# Ground states of the nearest-neighbour fcc Ising antiferromagnet

**Premises.** Lengths are measured in units of $a/2$, where $a$ is the edge of the cubic cell. The fcc sites are then the integer triples $\mathbf r=(x,y,z)$ with $x+y+z$ even. The crystal is a rigid periodic cube of edge $L$, with $L$ a multiple of 4 and at least 8. Across each axis it has $L$ planes of (100) type with $L^2/2$ sites each, so there are $N=L^3/2$ sites. The twelve nearest neighbours of a site lie at $(\pm1,\pm1,0)$ and its permutations, which gives $6N$ bonds.

Each site carries a spin $s_i=\pm1$ ("up" or "down"), and

$$H=J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i ,\qquad J>0, \tag{1}$$

with each bond counted once. We seek all configurations of lowest energy. Reversing every spin is equivalent to reversing $h$, so the states for $h<0$ follow from those for $h>0$.

### 1. On "the energy is a sum over tetrahedra": where the weights come from

The integer grid cuts the crystal into $L^3=2N$ unit cubes. Four of the eight corners of each cube are sites, and these four are mutual nearest neighbours. Each cube therefore holds one regular tetrahedron. A site is a corner of eight cubes, and a bond is the diagonal of a face shared by two cubes. A sum over tetrahedra thus counts each site eight times and each bond twice.

Let $S_t\in\{0,\pm2,\pm4\}$ be the sum of the four spins of tetrahedron $t$. Since $s_i^2=1$, the six bond products of the tetrahedron add up to $(S_t^2-4)/2$. Giving bonds the weight $1/2$ and sites the weight $1/8$ turns (1) into

$$H=\sum_t\left[\frac J4\,(S_t^2-4)-\frac h8\,S_t\right]. \tag{2}$$

This is an identity for every configuration.

### 2. On "the configuration polytope": what it is and why it bounds the energy

Let $p_S$ be the fraction of the $2N$ tetrahedra that have spin sum $S$. Dividing (2) by $N$ gives the energy per site,

$$e=\sum_S p_S\,e_S,\qquad e_S=\frac J2\,(S^2-4)-\frac h4\,S . \tag{3}$$

The five $p_S$ are non-negative and sum to one, so they lie in a simplex. The energy is a weighted mean of the $e_S$, and hence $e\ge\min_S e_S$.

The same bound can be expressed through the magnetisation per site $m$ and the mean bond product $\xi$:

$$m=\frac14\sum_S p_S\,S,\qquad \xi=\frac1{12}\sum_S p_S\,(S^2-4),\qquad e=6J\xi-hm .$$

The point $(m,\xi)$ lies in the convex hull of the five points below. They sit on the parabola $\xi=(4m^2-1)/3$, so each is a vertex of the hull.

| $S$ | $m$ | $\xi$ | $e_S$ |
|---|---|---|---|
| $0$ | $0$ | $-1/3$ | $-2J$ |
| $\pm2$ | $\pm1/2$ | $0$ | $\mp h/2$ |
| $\pm4$ | $\pm1$ | $1$ | $6J\mp h$ |

Because $S$ is even, $S(S-2)\ge0$ and $(S-2)(S-4)\ge0$. The mean of $S$ is $4m$ and the mean of $S^2$ is $12\xi+4$, so averaging the two inequalities gives

$$\xi\ge\frac{2m-1}{3},\qquad \xi\ge 2m-1 . \tag{4}$$

These are the lower edges of the pentagon for $m\ge0$. The first is an equality when every tetrahedron has $S=0$ or $2$, the second when every tetrahedron has $S=2$ or $4$. Any other tetrahedron makes the respective inequality strict.

### 3. On "the bound is attained": overlapping tetrahedra have to agree

Tetrahedra share spins, so a vertex represents a state of the crystal if all of them can take the same $S$ at once. To show that they can, sort the sites by the parities of $(x,y,z)$. The four classes $(0,0,0)$, $(0,1,1)$, $(1,0,1)$ and $(1,1,0)$ are simple cubic sublattices. The corners of a unit cube all differ in their parities, so each tetrahedron has one site on each sublattice.

Give each sublattice a uniform spin. All tetrahedra then have the same $S$, and three kinds of structure result:

- Two sublattices down give $S=0$. The planes across one axis are alternately all up and all down. This is $L1_0$, with $\binom42=6$ variants.
- One sublattice down gives $S=2$. The down spins occupy the cube corners and the up spins the face centres. This is $L1_2$, with 4 variants.
- No sublattice down gives $S=4$, the pure state.

Spin reversal supplies $S=-2$ and $S=-4$. All five vertices are realised, so the ground-state energy equals $\min_S e_S$.

### 4. On "the critical fields are $4J$ and $12J$"

From (3),

$$e_{S+2}-e_S=2J(S+1)-\frac h2 .$$

This difference grows with $S$ and changes sign at $h=4J(S+1)$. As $h$ rises, the minimising $S$ therefore steps up by 2 at $h=-12J$, $-4J$, $4J$ and $12J$. The ground-state energy per site is

$$e_{\min}=\begin{cases}-2J, & |h|\le4J\quad(L1_0\text{ type}),\\ -|h|/2, & 4J\le|h|\le12J\quad(L1_2\text{ type}),\\ 6J-|h|, & |h|\ge12J\quad(\text{pure}).\end{cases} \tag{5}$$

The excess $e-e_{\min}=\sum_S p_S(e_S-e_{\min})$ is a sum of non-negative terms. A configuration is therefore a ground state if and only if every tetrahedron has a minimising $S$. Away from the four critical fields a single value of $S$ minimises, and the word "type" in (5) stands for all configurations with that value on every tetrahedron. For $|h|>12J$ this fixes every spin.

The ground-state energy has a kink at $h=4J$ and another at $h=12J$, where two of the lines $e_S$ cross and two values of $S$ minimise at once. The figure shows the lines of (3) for $S=0$, $2$ and $4$ and their lower envelope (5), in units of $J$ and for $h\ge0$. Each line has the slope $-m$, so the magnetisation jumps from $0$ to $1/2$ at the first kink and from $1/2$ to $1$ at the second.

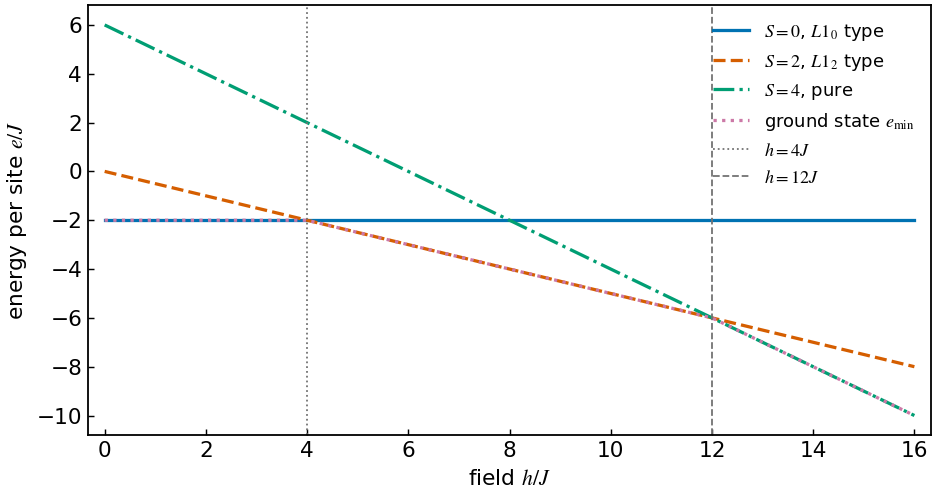

### 5. On "antiphase shifts cost nothing"

The sites of a plane of fixed $x$ form a square lattice with bonds $(0,\pm1,\pm1)$. Call the plane a *checkerboard* if its spins are $s=\pm(-1)^y$. Translation by $(0,1,1)$ exchanges the two signs, and this is the antiphase shift.

A tetrahedron between planes $x$ and $x+1$ consists of one bond from each plane. The two spins of a bond in a checkerboard sum to zero for either sign of the pattern. Shifting a checkerboard plane therefore leaves every $S_t$ unchanged, and by (2) the energy too.

A stack of checkerboards with arbitrary signs has $S=0$ throughout. A stack in which all-up planes alternate with checkerboards of arbitrary signs has $S=2$ throughout.

### 6. On "the degeneracy is of order $2^L$": the missing upper bound

The shifts give a lower bound on the number of ground states. To obtain the full count, take any configuration with the same $S$ on all tetrahedra and define

$$D_x(\mathbf r)=s(\mathbf r+2\hat{\mathbf x})-s(\mathbf r)\in\{0,\pm2\},$$

where $\hat{\mathbf x}$ is the unit vector along $x$. Define $D_y$ and $D_z$ likewise.

Let $\mathbf r,\mathbf r'$ be a bond in plane $x$. It belongs to a tetrahedron between planes $x$ and $x+1$. The next tetrahedron along $x$ shares that tetrahedron's bond in plane $x+1$ and is completed by $\mathbf r+2\hat{\mathbf x}$ and $\mathbf r'+2\hat{\mathbf x}$. The two spin sums are equal and the shared spins cancel, so

$$D_x(\mathbf r)+D_x(\mathbf r')=0 .$$

The bonds connect the whole plane. Hence $D_x$ either vanishes on the plane or alternates between $+2$ and $-2$ over all of it. In the second case $s(\mathbf r)=-D_x(\mathbf r)/2$ and $s(\mathbf r+2\hat{\mathbf x})=D_x(\mathbf r)/2$, so planes $x$ and $x+2$ are opposite checkerboards. Call such a pair of planes a *fault* across $x$.

Faults across two different axes cannot coexist. Suppose there were one at $x_0$ and one at $y_0$, and choose $z$ so that $\mathbf r=(x_0,y_0,z)$ is a site. The fault at $y_0$ requires $s(\mathbf r+2\hat{\mathbf y})=-s(\mathbf r)$. Both sites lie in the checkerboard $x_0$, which requires $s(\mathbf r+2\hat{\mathbf y})=s(\mathbf r)$. This is a contradiction.

Every such configuration thus has period 2 along at least two axes, say $y$ and $z$. Each plane of fixed $x$ is then specified by two spins, one for even $y$ and one for odd $y$. Their sum $P_x$ takes the values $2,0,-2$ in $1,2,1$ ways, and the tetrahedron condition becomes

$$P_x+P_{x+1}=S .$$

For $S=0$, either all $P_x$ vanish, which gives $2^L$ states, or they alternate between $2$ and $-2$, which gives 2 more. For $S=2$, they alternate between $2$ and $0$. There are two choices for the positions of the all-up planes and $L/2$ free signs, which gives $2\cdot2^{L/2}$ states.

The fault-free states, 6 of $L1_0$ and 4 of $L1_2$, appear in the count for each of the three axes. Every other state appears for one axis. The degeneracies are therefore

$$\Omega_0=3\,(2^L+2-6)+6=3\cdot2^L-6,$$

$$\Omega_2=3\,(2\cdot2^{L/2}-4)+4=6\cdot2^{L/2}-8 . \tag{6}$$

The exponent is the number of planes that can be shifted: $L$ for $|h|<4J$ and $L/2$ for $4J<|h|<12J$. In both ranges $\ln\Omega$ grows as $L$ while $N$ grows as $L^3$, so the entropy per site $k_B\ln\Omega/N$ tends to zero. This includes $h=0$.

### 7. On "the entropy is extensive at the critical fields"

At a critical field two values of $S$ are allowed, so neighbouring tetrahedra need not have equal sums and the argument of comment 6 does not apply.

At $h=4J$ the allowed values are $0$ and $2$. Fix two sublattices up and one down, and choose the $N/4$ spins of the fourth at will. Each tetrahedron contains one free spin and has $S=1\pm1$, so every choice is a ground state.

At $h=12J$ the allowed values are $2$ and $4$. Fix three sublattices up and leave the fourth free. Then $S=3\pm1$, and again every choice is a ground state. In both cases

$$\Omega\ge2^{N/4},\qquad \frac{k_B\ln\Omega}{N}\ge\frac{k_B}{4}\ln2 .$$

Together with (6) and the single pure state, this proves that the ground-state entropy is extensive at $|h|=4J$ and $|h|=12J$ and at no other field.

### 8. On "second neighbours lift the degeneracy"

Let up and down spins represent the atoms A and B of an alloy $\mathrm{A_3B}$. The composition fixes $m=1/2$, so the field term is a constant and is dropped. Add a coupling $J_2$ on the $3N$ second-neighbour pairs, which are separated by $(2,0,0)$ and its permutations:

$$E=JB_1+J_2B_2 .$$

Here $B_1=6N\xi$ and $B_2$ are the sums of $s_is_j$ over first- and second-neighbour pairs.

At $m=1/2$ both inequalities (4) read $B_1\ge0$. Equality in both requires $S=2$ on every tetrahedron. The states with $B_1=0$ are therefore the $\Omega_2$ states of (6).

In these states a second-neighbour pair is unlike when the corresponding $D$ is non-zero, that is, when the pair spans a fault. Each fault contains $L^2/2$ such pairs, and each pair lowers $B_2$ by 2 from its maximum $3N$. With $f$ faults,

$$B_2=3N-fL^2,\qquad \frac EN=\left(3-\frac{2f}{L}\right)J_2 . \tag{7}$$

The number $f$ runs from $0$ to $L/2$. It is even, because the sign of the checkerboards has to return to its starting value around the periodic crystal.

The case $f=0$ is $L1_2$, with $E/N=3J_2$. In the case $f=L/2$ each checkerboard is shifted against the preceding one, and the B atoms form a body-centred tetragonal lattice with edges $a$, $a$, $2a$. This is $D0_{22}$, with $E/N=2J_2$. It has 12 variants, from three axes, two positions of the all-up planes and two overall signs.

A fault has the area $(La/2)^2$ and by (7) changes the energy by $-J_2L^2$. Its energy per area is

$$\gamma=-\frac{4J_2}{a^2}. \tag{8}$$

### 9. On "the sign of $J_2$ decides": states with $B_1>0$ have to be excluded

Equation (7) compares the states with $B_1=0$ among themselves. A bound over all configurations with $m=1/2$ completes the argument.

For $J_2<0$, the inequalities $B_1\ge0$ and $B_2\le3N$ give $E\ge3NJ_2$. Equality requires $B_1=0$ and $f=0$, so the ground state is $L1_2$.

For $J_2>0$ a lower bound on $B_2$ is needed, and it comes from a cluster that contains second neighbours. Each of the $N$ integer points with odd $x+y+z$ is the centre of an octahedron of six sites. A site belongs to six octahedra, a first-neighbour bond to two and a second-neighbour pair to one. The spin sums $Q$ of the octahedra therefore obey

$$\sum Q=6Nm=3N,\qquad \sum Q^2=6N+4B_1+2B_2 .$$

Since $Q$ is even, $(Q-2)(Q-4)\ge0$. Summing over the octahedra gives $6N+4B_1+2B_2-18N+8N\ge0$, or $2B_1+B_2\ge2N$. For $0<J_2<J/2$ it follows that

$$E=(J-2J_2)\,B_1+J_2\,(2B_1+B_2)\ge2NJ_2 .$$

Equality requires $B_1=0$ and $B_2=2N$, which by (7) means $f=L/2$. At composition $\mathrm{A_3B}$ the ground state is thus $L1_2$ for $J_2<0$ and $D0_{22}$ for $0<J_2<J/2$.

### 10. Numbers for a model of Al₃Ti

Take A as Al and B as Ti on the rigid fcc lattice. The assumed model parameters are $J$ = 40 meV, $|J_2|$ = 5 meV and $a$ = 0.4 nm, so the results belong to this model. They satisfy $|J_2|<J/2$. A cube with $L$ = 20 contains 4000 atoms.

With $J_2=0$, equation (5) makes this composition the ground state for fields between 160 meV and 480 meV. Equations (6) and (7) give the energies per atom and the number of ground states:

| $J_2$ (meV) | $E/N$ of $L1_2$ (meV) | $E/N$ of $D0_{22}$ (meV) | Ground state | Number of ground states |
|---|---|---|---|---|
| −5 | −15 | −10 | $L1_2$ | 4 |
| 0 | 0 | 0 | any stack with $S=2$ | 6136 |
| 5 | 15 | 10 | $D0_{22}$ | 12 |

The two structures differ by $4|J_2|$ = 20 meV per formula unit of four atoms. By (8), a fault has $|\gamma|$ = 20.0 mJ/m². For negative $J_2$ each fault costs this energy, and the model alloy takes the fault-free structure $L1_2$. For positive $J_2$ each fault gains it, and the alloy takes $D0_{22}$, with all 10 possible faults present.